# Current-in-plane tunnelling resistance of an unpatterned junction stack

## Premises and conventions

Two conducting sheets lie parallel to each other, separated by an MgO tunnel barrier. The top sheet comprises all metal above the barrier, including a thin Ru cap. The bottom sheet comprises all metal below it and rests on an insulator. The derivation uses these premises:

1. The sheets and the barrier are uniform and extend without limit in the plane. The magnetic state is uniform and fixed, so the barrier has one resistance-area product $RA$.
2. The potential in each sheet depends on the lateral position alone: $\phi_T(\mathbf r)$ in the top sheet and $\phi_B(\mathbf r)$ in the bottom sheet. The layers within a sheet therefore conduct in parallel, and their sheet conductances add to $1/R_T$ or $1/R_B$.
3. The barrier is ohmic. The current density from top to bottom is $J=(\phi_T-\phi_B)/RA$.
4. The current is steady. The probes are point contacts on the top sheet, and the voltage probes draw no current.
5. The potentials remain bounded far from the contacts.

Four probes stand in line at the positions $0$, $x$, $2x$ and $3x$. Current $I>0$ enters at the first and leaves at the fourth. The measured voltage is that of the second probe relative to the third,

$$V=\phi_T(x)-\phi_T(2x).$$

Sheet resistances are in ohms (per square), and $RA$ has the unit of resistance times area. Two abbreviations are used throughout:

$$R_P=\frac{R_TR_B}{R_T+R_B},\qquad L=\sqrt{\frac{RA}{R_T+R_B}} .$$

## Current balance in the sheets

By Ohm's law the current per unit width is $-\nabla\phi_T/R_T$ in the top sheet and $-\nabla\phi_B/R_B$ in the bottom sheet. In the steady state its divergence equals the current supplied per unit area. The top sheet loses $J$ to the barrier and exchanges current with the outer probes. The bottom sheet gains $J$. With

$$s(\mathbf r)=\delta(\mathbf r-\mathbf r_1)-\delta(\mathbf r-\mathbf r_4),$$

where $\mathbf r_1$ and $\mathbf r_4$ are the positions of the entry and exit contacts, the balances read

$$\nabla^2\phi_T=\frac{R_T}{RA}(\phi_T-\phi_B)-R_T I s, \tag{1}$$

$$\nabla^2\phi_B=-\frac{R_B}{RA}(\phi_T-\phi_B). \tag{2}$$

## Separation into two independent equations

Define the potential difference across the barrier and a weighted mean potential:

$$u=\phi_T-\phi_B,\qquad w=\frac{R_B\phi_T+R_T\phi_B}{R_T+R_B}.$$

Subtracting (2) from (1) gives

$$\nabla^2u-\frac{u}{L^2}=-R_T I s. \tag{3}$$

In the weighted mean, the barrier terms $R_BR_Tu/RA$ and $-R_TR_Bu/RA$ cancel, which leaves

$$\nabla^2w=-R_P I s. \tag{4}$$

The top potential follows from the definitions:

$$\phi_T=w+\frac{R_T}{R_T+R_B}\,u. \tag{5}$$

Equation (4) describes the two sheets conducting in parallel. Equation (3) describes the exchange of current between them, with $L$ as its length scale.

## The point-source solutions

**Logarithm.** Let $r$ be the distance from a contact. Away from $r=0$, $\ln r$ satisfies Laplace's equation. The flux of its gradient through a circle around the contact is $2\pi r\cdot(1/r)=2\pi$. Hence

$$\nabla^2\ln r=2\pi\delta(\mathbf r).$$

**Modified Bessel function.** For $z>0$ let

$$K_0(z)=\int_0^\infty e^{-z\cosh t}\,dt,\qquad K_1(z)=\int_0^\infty e^{-z\cosh t}\cosh t\,dt .$$

Differentiation under the integral gives $K_0'=-K_1$. A second differentiation and an integration by parts give

$$K_0''-K_0=\int_0^\infty \sinh^2t\;e^{-z\cosh t}\,dt=\frac1z\int_0^\infty\cosh t\;e^{-z\cosh t}\,dt=-\frac{K_0'}{z}.$$

Thus $K_0''+K_0'/z=K_0$, so $K_0(r/L)$ satisfies the source-free form of (3) for $r>0$. The same equation can be written as

$$\frac{d}{dz}\left[zK_1(z)\right]=-zK_0(z). \tag{6}$$

The strength of the source follows from the behaviour at small $z$. The substitution $y=z\sinh t$ yields

$$zK_1(z)=\int_0^\infty e^{-\sqrt{z^2+y^2}}\,dy\;\longrightarrow\;1\qquad(z\to0). \tag{7}$$

The flux of $\nabla K_0(r/L)$ through a small circle is $-2\pi(r/L)K_1(r/L)$, which tends to $-2\pi$. By (6) and (7), the integral of $K_0(r/L)$ over the enclosed disc tends to zero. Therefore

$$\left(\nabla^2-\frac1{L^2}\right)K_0(r/L)=-2\pi\delta(\mathbf r).$$

## Potential of the top sheet

Let $r_1$ and $r_4$ be the distances of a point from the entry and exit contacts. Superposition of the point-source solutions satisfies (3) and (4):

$$u=\frac{R_TI}{2\pi}\left[K_0(r_1/L)-K_0(r_4/L)\right],\qquad w=C+\frac{R_PI}{2\pi}\ln\frac{r_4}{r_1}, \tag{8}$$

with a constant $C$ that fixes the zero of potential. Both functions are bounded far from the contacts.

These solutions are unique up to $C$. The difference of two solutions with the same contacts has no source, so it is smooth and bounded in the whole plane. For $w$ this difference is harmonic, and Liouville's theorem makes it constant. For $u$, call the difference $d$ and average it over a circle of radius $\rho$ about any point $\mathbf p$. The average $m(\rho)$ obeys

$$m''+\frac{m'}{\rho}=\frac{m}{L^2},\qquad m(0)=d(\mathbf p).$$

Its regular solution is $m=d(\mathbf p)\,I_0(\rho/L)$, where $I_0$ is the modified Bessel function of the first kind. Since $I_0$ grows without bound and $m$ is bounded, $d(\mathbf p)=0$.

Insertion of (8) into (5), with $R_T^2/(R_T+R_B)=R_PR_T/R_B$, gives

$$\phi_T=C+\frac{R_PI}{2\pi}\left\{\ln\frac{r_4}{r_1}+\frac{R_T}{R_B}\left[K_0(r_1/L)-K_0(r_4/L)\right]\right\}. \tag{9}$$

## The equally spaced in-line probe

At the second probe $r_1=x$ and $r_4=2x$. At the third probe $r_1=2x$ and $r_4=x$. The brace in (9) therefore has equal magnitude and opposite sign at the two probes. Their difference doubles it and removes $C$:

$$\boxed{\;\frac VI=\frac{R_TR_B}{\pi(R_T+R_B)}\left\{\ln2+\frac{R_T}{R_B}\left[K_0\!\left(\frac xL\right)-K_0\!\left(\frac{2x}{L}\right)\right]\right\}\;} \tag{10}$$

## Limits and division of current

Let $z=x/L$. Because $K_0'=-K_1$, the Bessel difference is

$$K_0(z)-K_0(2z)=\int_z^{2z}qK_1(q)\,\frac{dq}{q}. \tag{11}$$

For $z\to0$, (7) turns this integral into $\ln2$. For $z\to\infty$, both Bessel functions vanish. Since $R_P(1+R_T/R_B)=R_T$, the limits of (10) are

$$\frac VI\to\frac{R_T\ln2}{\pi}\quad(x/L\to0),\qquad \frac VI\to\frac{R_P\ln2}{\pi}\quad(x/L\to\infty).$$

The first is the response of the top sheet alone. The second is the response of both sheets in parallel.

The current through the barrier shows the same transition. The entry contact contributes the term $R_TI\,K_0(r_1/L)/(2\pi)$ to $u$. Division by $RA$ and integration over a disc of radius $r$ around this contact give, with (6) and (7),

$$I_\downarrow(r)=\frac{R_TI\,L^2}{RA}\int_0^{r/L}qK_0(q)\,dq=\frac{R_T}{R_T+R_B}\,I\left[1-\frac rL K_1\!\left(\frac rL\right)\right]. \tag{12}$$

For $r/L\to\infty$ this contribution becomes $IR_T/(R_T+R_B)$, the share that a current divider assigns to the bottom sheet. The exit contact contributes an equal total current in the upward direction.

## Determination of RA from the reading

At fixed $x$, $R_T$ and $R_B$, $z$ is proportional to $(RA)^{-1/2}$, so $dz/d\ln RA=-z/2$. Differentiation of (10) gives

$$\frac{d(V/I)}{d\ln RA}=\frac{R_T^2}{2\pi(R_T+R_B)}\,h(z),\qquad h(z)=zK_1(z)-2zK_1(2z). \tag{13}$$

By (6), $zK_1(z)$ decreases with $z$, and hence $h(z)>0$. The ratio $V/I$ rises strictly with $RA$ between the two limits found above. A reading between these limits therefore determines one value of $RA$ when the two sheet resistances and the pitch are known.

The pitch with the largest response to a relative change of $RA$ maximises $h$. From (6),

$$h'(z)=z\left[4K_0(2z)-K_0(z)\right],$$

so the condition is

$$\frac{K_0(2z)}{K_0(z)}=\frac14. \tag{14}$$

This condition has one solution, as three steps show:

- The logarithmic derivative of the ratio is $\left[g(z)-g(2z)\right]/z$, with $g(z)=zK_1(z)/K_0(z)$. From (6), $g'=z(K_1^2-K_0^2)/K_0^2$. The integral forms give $K_1>K_0$, so $g$ increases and the ratio decreases.
- For $z\to0$, $K_0(z)$ diverges while the difference (11) stays finite, so the ratio tends to 1.
- Since $\cosh t\ge1$, $K_0(2z)\le e^{-z}K_0(z)$. The ratio tends to 0 for $z\to\infty$.

The derivative $h'$ is positive below the solution and negative above it, so the solution is the maximum. Its value is $z^*=1.077$, and the corresponding pitch is $x^*=z^*L$.

## Numerical illustration

Consider a model MgO memory stack with $RA=10\ \Omega\,\mu\mathrm m^2$ and a probe pitch of $x=1\ \mu\mathrm m$. The top sheet, with its thin Ru cap, has an assumed sheet resistance $R_T=40\ \Omega$. The bottom sheet has an assumed sheet resistance $R_B=8\ \Omega$.

The parallel sheet resistance and the exchange length are

$$R_P=6.67\ \Omega,\qquad L=0.456\ \mu\mathrm m,$$

so that $x/L=2.19$. The Bessel functions are $K_0(x/L)=0.0903$ and $K_0(2x/L)=0.00729$. The two terms in the brace of (10) are then

$$\ln2=0.693,\qquad \frac{R_T}{R_B}\left[K_0(x/L)-K_0(2x/L)\right]=0.415.$$

The predicted reading is

$$\frac VI=2.35\ \Omega .$$

It lies between the parallel-sheet limit of $1.47\ \Omega$ and the top-sheet limit of $8.83\ \Omega$. By (12), a fraction $0.761$ of the entry contact's total barrier current crosses within one pitch of that contact.

The fall of $V/I$ from the top-sheet limit to the parallel-sheet limit shifts to larger pitch as $RA$ increases. The curves show (10) against the pitch $x$ for the model stack's $RA=10\ \Omega\,\mu\mathrm m^2$ and for values ten times smaller and ten times larger, with $R_T=40\ \Omega$ and $R_B=8\ \Omega$ held fixed. The horizontal lines mark the two limits, which are the same for all three curves.

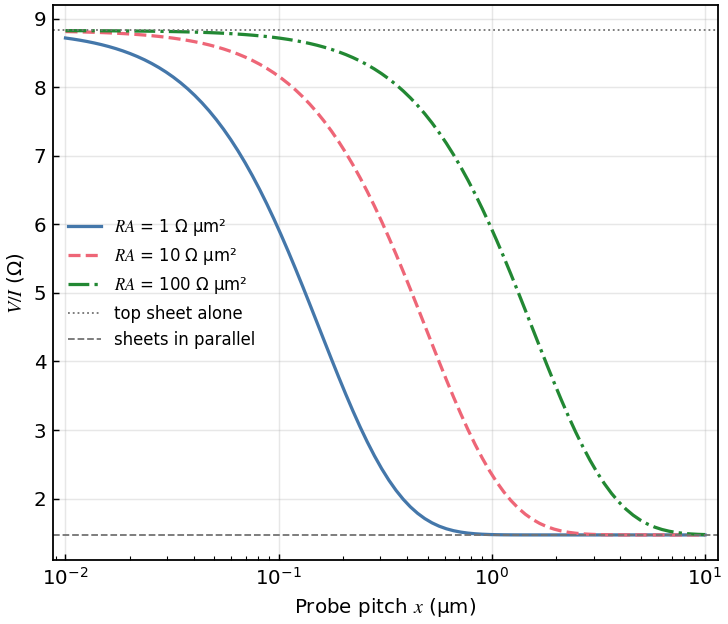

Equation (13) gives $d(V/I)/d\ln RA=1.08\ \Omega$. To first order, the relative change of the reading is $0.460$ times the relative change of $RA$. The largest response at fixed current occurs at the pitch $x^*=0.492\ \mu\mathrm m$. These results belong to the model stack with the two assumed sheet resistances.